# Recovering spread and deposited energy from a forward-scattering profile

**Lecturer:** Here is the problem. A zero-width beam of 100 keV electrons enters a model PMMA resist film of thickness $t$ = 300 nm. Let $D(r)$ be the energy deposited per primary electron and per unit area at distance $r$ from the beam axis, summed over the depth of the film. Electrons returning from the substrate are excluded. These readings are made up for the exercise and rounded to three significant figures:

| $r$ (nm) | $D$ (eV/nm²) |
|---|---|
| $r_1$ = 2 | $D_1$ = 1.87 |
| $r_3$ = 4 | $D_3$ = 0.391 |
| $r_2$ = 6 | $D_2$ = 0.0941 |

Each has an independent relative standard error $\varepsilon$ = 2 percent, rounding included. The model has two premises. At depth $z$ the electrons form a radial Gaussian with $\langle r^2\rangle=b^2(z/t)^3$, and the deposited energy $A$ is spread evenly over depth. Find $b$ and $A$ from $D_1$ and $D_2$, with their errors, and test the model on $D_3$.

**Student:** Why not fit one Gaussian?

**Lecturer:** Let the third reading decide. For one Gaussian, $\ln D$ is linear in $r^2$, so the outer readings fix the middle one:

$$D_3^{G}=D_1\left(\frac{D_2}{D_1}\right)^{w},\qquad w=\frac{r_3^2-r_1^2}{r_2^2-r_1^2}.$$

This gives 0.610 eV/nm² against the reading of 0.391 eV/nm². To first order, the logarithm of their ratio has standard error $\varepsilon\sqrt{1+(1-w)^2+w^2}$. The misfit is 17.9 standard errors, so the single Gaussian is rejected.

**Student:** Then what profile do the premises give?

**Lecturer:** A normalised radial Gaussian with mean square radius $s^2$ is $e^{-r^2/s^2}/(\pi s^2)$. With $u=z/t$ and $q=r^2/b^2$, the depth average is

$$f(r)=\frac{1}{\pi b^2}\int_0^1\frac{e^{-q/u^3}}{u^3}\,du .$$

Substitute $x=q/u^3$. Then $u=q^{1/3}x^{-1/3}$ and $du=-\tfrac13q^{1/3}x^{-4/3}dx$, while $u$ from 0 to 1 becomes $x$ from $\infty$ to $q$. Hence

$$f(r)=\frac{1}{3\pi b^2q^{2/3}}\int_q^\infty x^{-1/3}e^{-x}dx
=\frac{\Gamma(2/3,\,r^2/b^2)}{3\pi\,b^{2/3}r^{4/3}},$$

where $\Gamma(a,q)=\int_q^\infty x^{a-1}e^{-x}dx$ is the upper incomplete gamma function. Even deposition gives $D(r)=A f(r)$.

**Student:** That diverges at $r=0$. How can $A$ be a finite energy?

**Lecturer:** The area element is $2\pi r\,dr$, so near the axis the integrand goes as $r^{-1/3}$, which is integrable. Each depth slice has unit integral over the plane, so their average does too:

$$\int_0^\infty 2\pi r f\,dr=1,\qquad \langle r^2\rangle_f=b^2\int_0^1u^3du=\frac{b^2}{4}.$$

So $A$ is the total deposited energy, and $b$ is the root-mean-square radius at the bottom of the film.

**Student:** Two unknowns, two readings. But the equation is nonlinear. Couldn't two values of $b$ fit?

**Lecturer:** Eliminate $A$ by taking the ratio, with $q_i=r_i^2/b^2$:

$$\rho=\frac{D_1}{D_2}=\left(\frac{r_2}{r_1}\right)^{4/3}\frac{\Gamma(2/3,q_1)}{\Gamma(2/3,q_2)} .$$

Now differentiate $\ln f$ at fixed $r$. Since $d\Gamma(2/3,q)/dq=-q^{-1/3}e^{-q}$ and $dq/d\ln b=-2q$,

$$s(q)\equiv\frac{\partial\ln f}{\partial\ln b}=2h(q)-\frac23,\qquad h(q)=\frac{q^{2/3}e^{-q}}{\Gamma(2/3,q)} .$$

Putting $x=qy$ in the gamma integral gives

$$\frac1{h(q)}=\int_1^\infty y^{-1/3}e^{-q(y-1)}dy ,$$

which falls as $q$ grows. Thus $h$ and $s$ rise with $q$. Because $q_2>q_1$, the slope $\partial\ln\rho/\partial\ln b=s(q_1)-s(q_2)$ is negative, and no two values of $b$ give the same ratio.

**Student:** That proves at most one solution. Does one exist?

**Lecturer:** As $b\to0$, the ratio grows without bound. As $b\to\infty$, both gamma functions tend to $\Gamma(2/3)$, and $\rho$ falls to $(r_2/r_1)^{4/3}$ = 4.33. The data give $\rho$ = 19.9, above that limit, so there is one root:

$$b=r_1/\sqrt{q_1},\qquad A=D_1/f(r_1).$$

Numerically, $b$ = 5.23 nm and $A$ = 139 eV.

**Student:** Each reading is uncertain by 2 percent. Surely $b$ is at least that uncertain, since it comes from a ratio of two of them?

**Lecturer:** The ratio is more uncertain than either reading, but its sensitivity to $b$ matters as well. Write $\delta_i$ for the small relative error in $D_i$, $s_i=s(q_i)$ and $K=s_2-s_1$. To first order,

$$\delta_1=\delta\ln A+s_1\,\delta\ln b,\qquad \delta_2=\delta\ln A+s_2\,\delta\ln b .$$

Subtract to get $\delta\ln b$, then eliminate it:

$$\delta\ln b=\frac{\delta_2-\delta_1}{K},\qquad
\delta\ln A=\frac{s_2\delta_1-s_1\delta_2}{K}.$$

For independent errors of equal size,

$$\sigma_{\ln b}=\frac{\sqrt2\,\varepsilon}{K},\qquad
\sigma_{\ln A}=\frac{\varepsilon\sqrt{s_1^2+s_2^2}}{K}.$$

Here $s_1$ = −0.168, $s_2$ = 2.41 and $K$ = 2.58. The relative errors are 1.10 percent in $b$ and 1.87 percent in $A$. Since $K>\sqrt2$, the error in $b$ is smaller than that of one reading.

**Student:** Why does $A$ also come out better than a single reading?

**Lecturer:** Because $s_1<0<s_2$. The weights $s_2/K$ and $-s_1/K$ are both positive and add to 1, so $\ln A$ receives a weighted mean of two independent errors. The sum of the squared weights is then below 1.

**Student:** For the test at $r_3$, I would combine the errors of $A$ and $b$ in quadrature. Any objection?

**Lecturer:** Yes: both errors contain $\delta_1$ and $\delta_2$, so they can be correlated. Their covariance is

$$\operatorname{cov}(\ln A,\ln b)=-\frac{(s_1+s_2)\varepsilon^2}{K^2},$$

which is negative here. Go back to the readings instead. With $s_3=s(q_3)$, the predicted value $D_3^{P}=A f(r_3)$ has

$$\delta\ln D_3^{P}=\delta\ln A+s_3\delta\ln b
=\frac{(s_2-s_3)\delta_1+(s_3-s_1)\delta_2}{K}.$$

This gives a relative standard error of 1.44 percent. Quadrature without the covariance would give 2.10 percent.

**Student:** And does the model survive the reading it was not fitted to?

**Lecturer:** It predicts 0.395 eV/nm², against 0.391 eV/nm². Adding the independent error of $D_3$ to that of the prediction, the logarithmic difference is 0.40 standard errors. At this precision the third reading gives no ground to reject the model.

The plot below shows $D(r)$ for the depth-averaged model, with $b$ = 5.23 nm and $A$ = 139 eV, and for the single Gaussian through the same two readings, $D_1$ and $D_2$. At $r_3$ the Gaussian runs clearly above the reading, while the model curve passes close to it. Towards the axis the Gaussian flattens, whereas the model keeps rising.

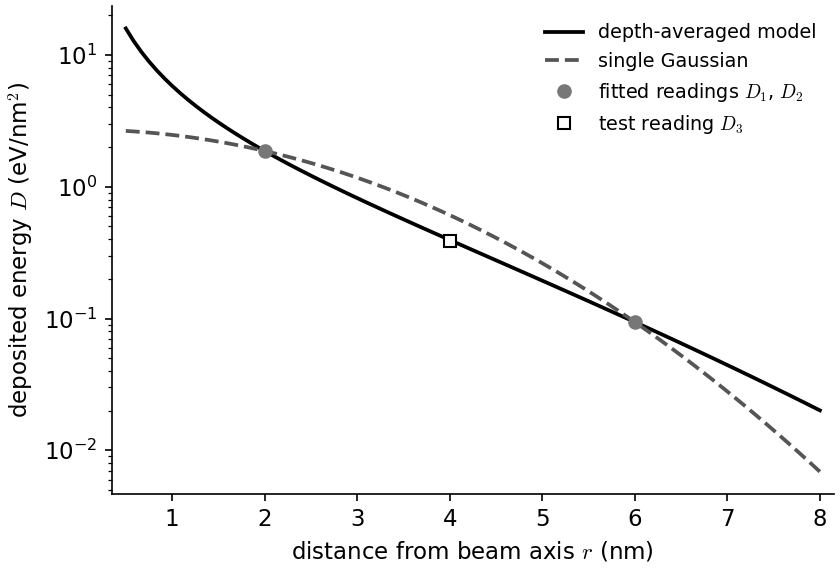

**Student:** The thickness never entered the fit. What is it for?

**Lecturer:** It turns the two parameters into depth-resolved quantities. The deposited energy per unit depth is $A/t$ = 0.464 eV/nm, and the root-mean-square radius at depth $z$ is $b(z/t)^{3/2}$. With $t$ taken as error-free, these carry the relative errors of $A$ and $b$. The deposited energy is 0.139 percent of the beam energy.

**Student:** So the answer is?

**Lecturer:** For this model film, with one standard error:

- $b$ = 5.23 ± 0.06 nm
- $A$ = 139.2 ± 2.6 eV